\section*{Position, depth and flanks of the $T_1$ minimum}

\subsection*{The model and the claim}

\paragraph{What moves.}
Molecular reorientation in a plastic crystal such as adamantane is reduced here to a model. Each molecule stays on its lattice site and carries one pair of identical spin-$\frac12$ nuclei at a fixed distance $r$; couplings between different pairs are left out. The unit vector $\mathbf n$ along the pair has polar angles $\Omega=(\theta,\phi)$ about the static field $B_0$, which defines $z$. The motion of $\mathbf n$ is classical, stationary and independent of the spin state. All directions are equally probable, and an overbar denotes the average over them.

\paragraph{Which $b$ is meant.}
Hamiltonians are divided by $\hbar$, spin operators are dimensionless, and SI units are used. For a gyromagnetic ratio $\gamma>0$, the Larmor frequency $\omega_0=\gamma B_0$ and the coupling $b=\mu_0\gamma^2\hbar/(4\pi r^3)$ are both angular frequencies. With $I_z=I_{1z}+I_{2z}$, the Zeeman and dipolar Hamiltonians are
\begin{equation}
H_0=-\omega_0I_z,\qquad
H_D=b\,[\mathbf I_1\cdot\mathbf I_2-3(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)].
\end{equation}
Put $I_{j\pm}=I_{jx}\pm iI_{jy}$ and insert $\mathbf I_j\cdot\mathbf n=I_{jz}\cos\theta+\frac12\sin\theta\,(I_{j+}e^{-i\phi}+I_{j-}e^{i\phi})$. This gives $H_D=b\sum_{m=-2}^{2}F_mA_m$, with $F_{-m}=F_m^*$, $A_{-m}=A_m^\dagger$ and
\begin{equation}\label{eq:parts}
\begin{aligned}
F_0&=1-3\cos^2\theta, & A_0&=I_{1z}I_{2z}-\tfrac14(I_{1+}I_{2-}+I_{1-}I_{2+}),\\
F_1&=\sin\theta\cos\theta\,e^{-i\phi}, & A_1&=-\tfrac32(I_{1+}I_{2z}+I_{1z}I_{2+}),\\
F_2&=\sin^2\theta\,e^{-2i\phi}, & A_2&=-\tfrac34I_{1+}I_{2+}.
\end{aligned}
\end{equation}
Each $F_m$ averages to zero, and the integral over $\phi$ removes $\overline{F_mF_{m'}}$ unless $m'=-m$. With $v=\cos\theta$, the mean squares $g_m=\overline{|F_m|^2}$ needed below are
\begin{equation}\label{eq:g}
g_1=\frac12\int_{-1}^{1}v^2(1-v^2)\,dv=\frac2{15},\qquad
g_2=\frac12\int_{-1}^{1}(1-v^2)^2\,dv=\frac8{15}.
\end{equation}

\paragraph{What is to be shown.}
Let $T_1$ be the decay time of the deviation of $\langle I_z\rangle$ from equilibrium, $\tau$ the correlation time of the $F_m$, and $x=\omega_0\tau$. For $b\ll\omega_0$, $b\tau\ll1$ and $\hbar\omega_0\ll kT$, with $k$ Boltzmann's constant and $T$ the temperature, the claim is the Bloembergen--Purcell--Pound rate
\begin{equation}\label{eq:bpp}
\frac1{T_1}=\frac{3b^2}{10\,\omega_0}f(x),\qquad
f(x)=\frac{x}{1+x^2}+\frac{4x}{1+4x^2}=\frac{x(5+8x^2)}{Q(x)},
\end{equation}
where $Q(x)=1+5x^2+4x^4$. When $\tau$ is varied at fixed $b$ and $\omega_0$, $T_1$ has a minimum with
\begin{equation}\label{eq:min}
\omega_0\tau=x_*=0.616,\qquad
\frac1{T_{1,\min}}=0.428\,\frac{b^2}{\omega_0}.
\end{equation}
On the fast flank, $x\ll1$, and the slow flank, $x\gg1$, it approaches
\begin{equation}\label{eq:flanks}
T_1^{\rm fast}=\frac{2}{3b^2\tau},\qquad
T_1^{\rm slow}=\frac{5\omega_0^2\tau}{3b^2}.
\end{equation}
Temperature is brought in by the premise of Arrhenius motion,
\begin{equation}\label{eq:arr}
\tau=\tau_\infty e^{E_a/kT},
\end{equation}
with constant $\tau_\infty$ and $E_a>0$. The flanks of $\ln T_1$ against $1/T$ then have slopes $-E_a/k$ and $+E_a/k$. Logarithms of times are taken in one fixed unit.

\subsection*{First route: transition rates and differentiation}

\paragraph{Where the exponential comes from.}
Let $\mathbf n$ perform rotational diffusion with coefficient $D$, so that its probability density obeys $\partial_tw=D\nabla^2w$ on the unit sphere. Each $F_m$ is a spherical harmonic of rank 2, so $\nabla^2F_m=-6F_m$. Two integrations by parts show that the mean of $F_m$, for a given starting direction, decays at the rate $6D$. Multiplying by the starting value of $F_m^*$ and averaging over starting directions gives
\begin{equation}\label{eq:corr}
\langle F_m(t)F_m^*(0)\rangle=g_me^{-|t|/\tau},\qquad \tau=\frac1{6D},
\end{equation}
where the brackets average over trajectories.

\paragraph{Which levels take part.}
$H_D$ is unchanged by exchange of the two spins, so it does not connect the antisymmetric singlet to the symmetric triplet. The singlet has $I_z=0$ and contributes no magnetisation. The triplet states are $|{+}\rangle=|{\uparrow\uparrow}\rangle$, $|0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$ and $|{-}\rangle=|{\downarrow\downarrow}\rangle$. The operator $A_m$ raises $I_z$ by $m$, so $A_0$ causes no transition among them. From \eqref{eq:parts},
\begin{equation}\label{eq:elements}
|\langle{+}|A_1|0\rangle|^2=|\langle0|A_1|{-}\rangle|^2=\frac98,\qquad
|\langle{+}|A_2|{-}\rangle|^2=\frac9{16}.
\end{equation}

\paragraph{How a squared amplitude becomes a rate.}
To first order in $b$, the amplitude for a transition driven by $A_m$, with matrix element $a$, is
\begin{equation}
-iba\int_0^tF_m(t')\,e^{-im\omega_0t'}\,dt'.
\end{equation}
Its squared modulus is a double integral whose average, by \eqref{eq:corr}, depends on the difference $t''$ of the two times. The mean transition probability is therefore $b^2|a|^2g_m$ times
\begin{equation}\label{eq:window}
2\int_0^t(t-t'')\,e^{-t''/\tau}\cos(m\omega_0t'')\,dt''
=2\,\mathrm{Re}\left[\frac t\zeta-\frac{1-e^{-\zeta t}}{\zeta^2}\right],
\end{equation}
with $\zeta=1/\tau+im\omega_0$. The first term equals $2t\tau/(1+m^2x^2)$. Since $|\zeta|^{-2}=\tau^2/(1+m^2x^2)$, the second is at most $2\tau/t$ times the first in magnitude. For $t\gg\tau$ the probability thus grows in proportion to $t$, and \eqref{eq:g} and \eqref{eq:elements} give the rates
\begin{equation}\label{eq:W}
W_1=\frac3{10}\,\frac{b^2\tau}{1+x^2},\qquad
W_2=\frac35\,\frac{b^2\tau}{1+4x^2}.
\end{equation}
Here $W_1$ connects neighbouring triplet levels and $W_2$ connects the outer two.

\paragraph{Why there is a single $T_1$.}
The rates \eqref{eq:W} are equal upward and downward, so thermal equilibrium is added as a premise: a transition that raises the energy by $\Delta E$ carries the factor $e^{-\Delta E/2kT}$. The Boltzmann populations are then stationary. To lowest order in $\hbar\omega_0/kT$, the deviations $p_+,p_0,p_-$ from them obey
\begin{equation}
\dot p_\pm=W_1(p_0-p_\pm)+W_2(p_\mp-p_\pm).
\end{equation}
The deviation of $\langle I_z\rangle$ is $p_+-p_-$, and $p_0$ cancels from the difference of the two equations:
\begin{equation}
\frac{d}{dt}(p_+-p_-)=-(W_1+2W_2)(p_+-p_-).
\end{equation}
The decay is one exponential with $1/T_1=W_1+2W_2$, which is \eqref{eq:bpp}. The 4 in the numerator of the second term of $f$ is the product of the 2 in this sum and the ratio 2 of the prefactors in \eqref{eq:W}. The 4 in its denominator is the square of the 2 in the transition frequency $2\omega_0$.

\paragraph{Position and depth.}
With $u=x^2$, differentiation gives
\begin{equation}\label{eq:deriv}
f'(x)=\frac{1-u}{(1+u)^2}+\frac{4(1-4u)}{(1+4u)^2}=-\frac{P(u)}{Q(x)^2},
\qquad P(u)=32u^3+20u^2+u-5.
\end{equation}
For $u\ge0$ the cubic increases strictly, starting from $P(0)=-5$, so it has one positive root, $u_*=0.3792$. There $f'$ changes from positive to negative, and the rate has its single maximum. Hence $x_*=\sqrt{u_*}=0.6158$ and $f(x_*)=1.425$. Multiplication by $3/10$ gives the depth in \eqref{eq:min}.

\paragraph{The flanks.}
Expanding each fraction of $f$ as a geometric series gives
\begin{equation}
f=5x-17x^3+\dots\quad(x\ll1),\qquad
f=\frac2x-\frac5{4x^3}+\dots\quad(x\gg1).
\end{equation}
The leading terms, inserted in \eqref{eq:bpp}, are \eqref{eq:flanks}. Under \eqref{eq:arr}, $d\ln x/d(1/T)=E_a/k$, so the slope at any temperature is
\begin{equation}\label{eq:slope}
\frac{d\ln T_1}{d(1/T)}=-\frac{E_a}k\,\frac{xf'}f
=\frac{E_a}k\,\frac{P(x^2)}{(5+8x^2)\,Q(x)}.
\end{equation}
The last fraction tends to $-1$ as $x\to0$ and to $+1$ as $x\to\infty$. The negative slope belongs to the hot side, where $\tau$ is short.

\subsection*{Second route: a decay mode and a factorisation}

\paragraph{One equation for spins and orientation.}
Now let the molecule make instantaneous jumps at random times, at the mean rate $1/\tau$. Each jump draws a new direction uniformly from the sphere and leaves the spin state unchanged. Let $\sigma(\Omega,t)$ be the deviation from equilibrium of the spin density matrix, averaged over the molecules that point along $\Omega$ at time $t$. In a time $dt$ a fraction $dt/\tau$ of them is replaced by molecules that bring the mean value $\bar\sigma$. With the premise that the deviation follows the Liouville equation between jumps,
\begin{equation}\label{eq:sle}
\partial_t\sigma=-i[H_0+H_D(\Omega),\sigma]-\frac{\sigma-\bar\sigma}\tau.
\end{equation}
The coefficients are independent of time, so relaxation is an eigenvalue problem: we seek a solution proportional to $e^{-\lambda t}$ that reduces to $I_z$ as $b\to0$.

\paragraph{What makes the coupling small.}
At $b=0$, take an operator $X$ with $[I_z,X]=mX$ and multiply it by a function of $\Omega$. The right side of \eqref{eq:sle} has the eigenvalue $im\omega_0$ if that function is constant, and $im\omega_0-1/\tau$ if it averages to zero. Every nonzero eigenvalue thus has modulus at least $\min(\omega_0,1/\tau)$. For $b$ small against this gap we expand the mode as $I_z+\sigma_1+\sigma_2+\dots$ and its rate as $\lambda_1+\lambda_2+\dots$, the index counting powers of $b$.

\paragraph{The commutators needed.}
From \eqref{eq:parts}, $[I_z,A_m]=mA_m$. For spin $\frac12$ one has $I_{jz}^2=\frac14$, $I_{j\pm}I_{j\mp}=\frac12\pm I_{jz}$ and $I_{jz}I_{j\pm}=-I_{j\pm}I_{jz}=\pm\frac12I_{j\pm}$. These rules give $[I_{1+}I_{2z},I_{1-}I_{2z}]=\frac12I_{1z}$ and $[I_{1+}I_{2z},I_{1z}I_{2-}]=0$, the same with the spins exchanged, and $[I_{1+}I_{2+},I_{1-}I_{2-}]=I_z$. Hence
\begin{equation}\label{eq:kappa}
[A_m,A_{-m}]=\kappa_mI_z,\qquad
\kappa_1=\frac98,\quad\kappa_2=\frac9{16},\quad\kappa_{-m}=-\kappa_m.
\end{equation}

\paragraph{First order: no decay yet.}
The terms of first order in \eqref{eq:sle} are
\begin{equation}
-\lambda_1I_z=-i[H_0,\sigma_1]-i[H_D,I_z]-\frac{\sigma_1-\bar\sigma_1}\tau.
\end{equation}
Average over $\Omega$, multiply by $I_z$ and take the trace. The right side vanishes, so $\lambda_1=0$. The source term is $-i[H_D,I_z]=ib\sum_mmF_mA_m$, and $-i[H_0,A_m]=im\omega_0A_m$, so the equation is solved term by term:
\begin{equation}\label{eq:sigma1}
\sigma_1=\sum_mc_mF_mA_m,\qquad c_m=\frac{imb\tau}{1-imx}.
\end{equation}
An added part that is independent of $\Omega$ and commutes with $I_z$ would drop out of the next step, because $\overline{H_D}=0$.

\paragraph{Second order: the rate.}
Averaging the terms of second order over $\Omega$ removes the jump term and leaves
\begin{equation}\label{eq:second}
-\lambda_2I_z=-i[H_0,\bar\sigma_2]-i\,\overline{[H_D,\sigma_1]}.
\end{equation}
In the last average, $F_m$ pairs with $F_{-m}$. By \eqref{eq:kappa} and \eqref{eq:sigma1},
\begin{equation}
-i\,\overline{[H_D,\sigma_1]}=-ib\sum_mc_mg_m[A_{-m},A_m]
=-b^2\tau\sum_m\frac{m\kappa_mg_m}{1-imx}\,I_z.
\end{equation}
This is a multiple of $I_z$, so at this order $I_z$ does not mix with the other operators that are stationary at $b=0$. Equation \eqref{eq:second} is then satisfied with $[H_0,\bar\sigma_2]=0$. The weights $m\kappa_mg_m$ are $3/20$ for $m=\pm1$ and $3/5$ for $m=\pm2$, and the imaginary parts cancel between $m$ and $-m$:
\begin{equation}
\lambda_2=b^2\tau\left[\frac3{10}\,\frac1{1+x^2}+\frac65\,\frac1{1+4x^2}\right].
\end{equation}
An initial deviation proportional to $I_z$ coincides with this mode at leading order. Thus $1/T_1=\lambda_2$, which is \eqref{eq:bpp} again.

\paragraph{Position and depth without a derivative.}
A number $y>0$ is the greatest value of $f$ if $y-f(x)$ is nowhere negative and vanishes at some $x=s>0$. We therefore try to write the numerator of $y-f$ with a squared factor:
\begin{equation}\label{eq:factor}
yQ(x)-x(5+8x^2)=4y\,(x-s)^2(x^2+\beta x+\eta).
\end{equation}
Comparison of the coefficients of $x^3$, $x^2$, $x$ and $1$ gives
\begin{equation}
\beta-2s=-\frac2y,\quad \eta-2s\beta+s^2=\frac54,\quad
s^2\beta-2s\eta=-\frac5{4y},\quad s^2\eta=\frac14.
\end{equation}
The outer two conditions fix $\beta=2s-2/y$ and $\eta=1/(4s^2)$. The inner two become
\begin{equation}\label{eq:sy}
y=\frac{16s^3}{12s^4+5s^2-1},\qquad s(8s^2-5)=2y\,(4s^4-1).
\end{equation}
Eliminating $y$ leaves
\begin{equation}
(8s^2-5)(12s^4+5s^2-1)=32s^2(4s^4-1),
\end{equation}
which on expansion is $P(s^2)=0$. Its positive root $s=0.6158$ gives $y=1.425$, $\beta=-0.172$ and $\eta=0.659$. Since $\beta^2<4\eta$, the quadratic factor in \eqref{eq:factor} is positive for all real $x$. So $f(x)\le y$, with equality at $x=s$ and nowhere else, and \eqref{eq:min} follows with the depth $3y/10$.

\paragraph{The flanks as bounds.}
Dividing the expressions \eqref{eq:flanks} by $T_1$ gives $f/(5x)$ and $xf/2$. Putting each over the denominator $Q$ shows that for every $x>0$
\begin{equation}\label{eq:bounds}
\begin{aligned}
0<1-\frac{T_1^{\rm fast}}{T_1}&=\frac{x^2(17+20x^2)}{5Q(x)}<\frac{17x^2}5,\\
0<1-\frac{T_1^{\rm slow}}{T_1}&=\frac{2+5x^2}{2Q(x)}<\frac5{8x^2}.
\end{aligned}
\end{equation}
The curve lies above both expressions, approaching the first as $x\to0$ and the second as $x\to\infty$. With \eqref{eq:arr} they are the straight lines
\begin{equation}\label{eq:lines}
\ln T_1^{\rm fast}=\ln\frac2{3b^2\tau_\infty}-\frac{E_a}{kT},\qquad
\ln T_1^{\rm slow}=\ln\frac{5\omega_0^2\tau_\infty}{3b^2}+\frac{E_a}{kT},
\end{equation}
whose slopes against $1/T$ are $-E_a/k$ and $+E_a/k$.

\subsection*{Reading the curve}

\paragraph{Why the minimum is not at $\omega_0\tau=1$.}
A single Lorentzian gives a rate proportional to $x/(1+x^2)=1/(2\cosh\ln x)$, which peaks at $x=1$ and is even in $\ln x$. The dipolar rate contains two such peaks,
\begin{equation}
f(x)=\frac1{2\cosh\ln x}+\frac1{\cosh\ln2x},
\end{equation}
one of height $\frac12$ at $x=1$ and one of height 1 at $x=\frac12$. Both rise below $x=\frac12$ and both fall above $x=1$, so the maximum of the sum lies between these points.

\paragraph{In what sense the V is symmetric.}
The lines \eqref{eq:lines} form a symmetric V with its vertex at $x_c=\sqrt{2/5}=0.632$. A mirror symmetry of the full curve would have to exchange its two asymptotes and leave its single minimum in place, which would require $x_*=x_c$. Since $x_*<x_c$, the rounded bottom is not mirror symmetric, and the minimum lies on the hot side of the vertex. It also lies above the vertex, by the factor $\sqrt{10}/f(x_*)=2.22$ in $T_1$.

\paragraph{What the field changes.}
By \eqref{eq:flanks}, the fast flank is independent of $\omega_0$ and the slow flank scales as $\omega_0^2$. By \eqref{eq:min}, $T_{1,\min}$ scales as $\omega_0$ and contains neither $E_a$ nor $\tau_\infty$, so it determines $b$. Provided $\omega_0\tau_\infty<x_*$, the minimum is reached at the temperature
\begin{equation}\label{eq:Tmin}
T_{\min}=\frac{E_a}{k\ln[x_*/(\omega_0\tau_\infty)]},
\end{equation}
which rises with the field.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both use an isolated rigid pair, classical isotropic motion with one correlation time, and second order in $b$. Isotropy enters through \eqref{eq:g}, which fixes the weights of the two Lorentzians and with them the numbers in \eqref{eq:min}. Both put thermal equilibrium in as a premise, with $\hbar\omega_0\ll kT$. The Arrhenius law is not used for \eqref{eq:min} or \eqref{eq:flanks}; it enters, together with a constant $b$, when these are turned into functions of temperature.

\paragraph{The first route.}
It assumes diffusion by small steps and a description by populations, with coherences dropped and the rate calculation restarted after each interval $t$. That interval is taken long against $\tau$, for \eqref{eq:window} to give a rate, and long against $1/\omega_0$, for the coherences between triplet levels to average out. By \eqref{eq:window} the mean squared first-order amplitudes are at most of order $b^2\tau t$, and they must stay small. The premise is therefore
\begin{equation}
\max(\tau,1/\omega_0)\ll t\ll\frac1{b^2\tau},
\end{equation}
and such an interval exists when $b\tau\ll1$ and $b\ll\omega_0$.

\paragraph{The second route.}
It assumes memoryless jumps that erase the orientation and preserve the spin state. It keeps the coherences, which appear in $\sigma_1$, and needs no intermediate interval $t$. Its expansion rests on $b\ll\min(\omega_0,1/\tau)$, which is the same pair of inequalities.

\paragraph{What $\tau$ means in each.}
Under diffusion the rank-1 function $\cos\theta$ loses its correlation at the rate $2D=1/(3\tau)$. Under jumps any function of zero mean loses it at the rate $1/\tau$, because $e^{-t/\tau}$ is the probability of no jump in a time $t$. The two motions differ at rank 1 and agree at rank 2, so the curve \eqref{eq:bpp} does not distinguish them.

\paragraph{Where the premises place the V.}
At the minimum $b\tau=x_*b/\omega_0$, so $b\ll\omega_0$ secures both inequalities there. The slow flank is established for $1\ll x\ll\omega_0/b$. The fast flank is reached within \eqref{eq:arr} if $\omega_0\tau_\infty\ll1$.

\paragraph{The premises in numbers.}
Give the model crystal the assumed parameters $b/2\pi=$ 20 kHz, $E_a=$ 0.2 eV and $\tau_\infty=$ 0.1 ps. At $\omega_0/2\pi=$ 100 MHz, equations \eqref{eq:bpp}, \eqref{eq:arr}, \eqref{eq:slope} and \eqref{eq:Tmin} give these values for the model:
\begin{center}
\begin{tabular}{lcccc}
 & $T$ (K) & $\omega_0\tau$ & $T_1$ (s) & slope in units of $E_a/k$\\
\hline
fast flank & 400 & 0.0208 & 1.28 & −0.997\\
minimum & 253 & 0.616 & 0.0931 & 0\\
slow flank & 180 & 25.0 & 1.66 & 0.998
\end{tabular}
\end{center}
Here $b/\omega_0$ is 2.0 × 10⁻⁴. In the coldest row, where they are largest, $b\tau$ is 0.0050 and $\hbar\omega_0/kT$ is 2.7 × 10⁻⁵, so all three small parameters are below one hundredth throughout the table. At 400 MHz the minimum of the model moves to 297 K and rises to 0.372 s.

Inserting the Arrhenius law \eqref{eq:arr} into the rate \eqref{eq:bpp}, with the same $b$, $E_a$ and $\tau_\infty$, gives the plotted curves of $T_1$ against $1000/T$ at 100 and 400 MHz. The 100 MHz curve approaches the two straight lines \eqref{eq:lines} from above, and its minimum lies higher than their crossing by the factor 2.22. The curves for the two fields merge on the hot side, at the left, and on the cold side they differ by a factor that tends to 16, the square of the ratio of the fields.

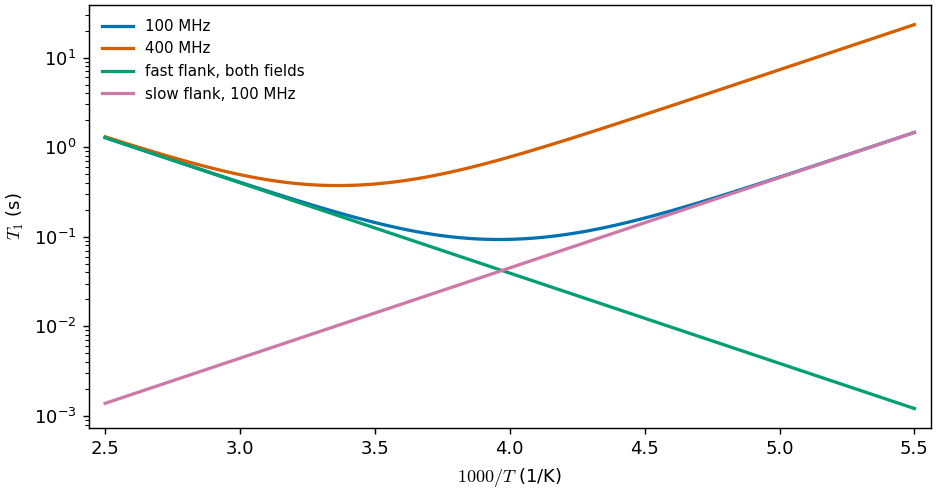

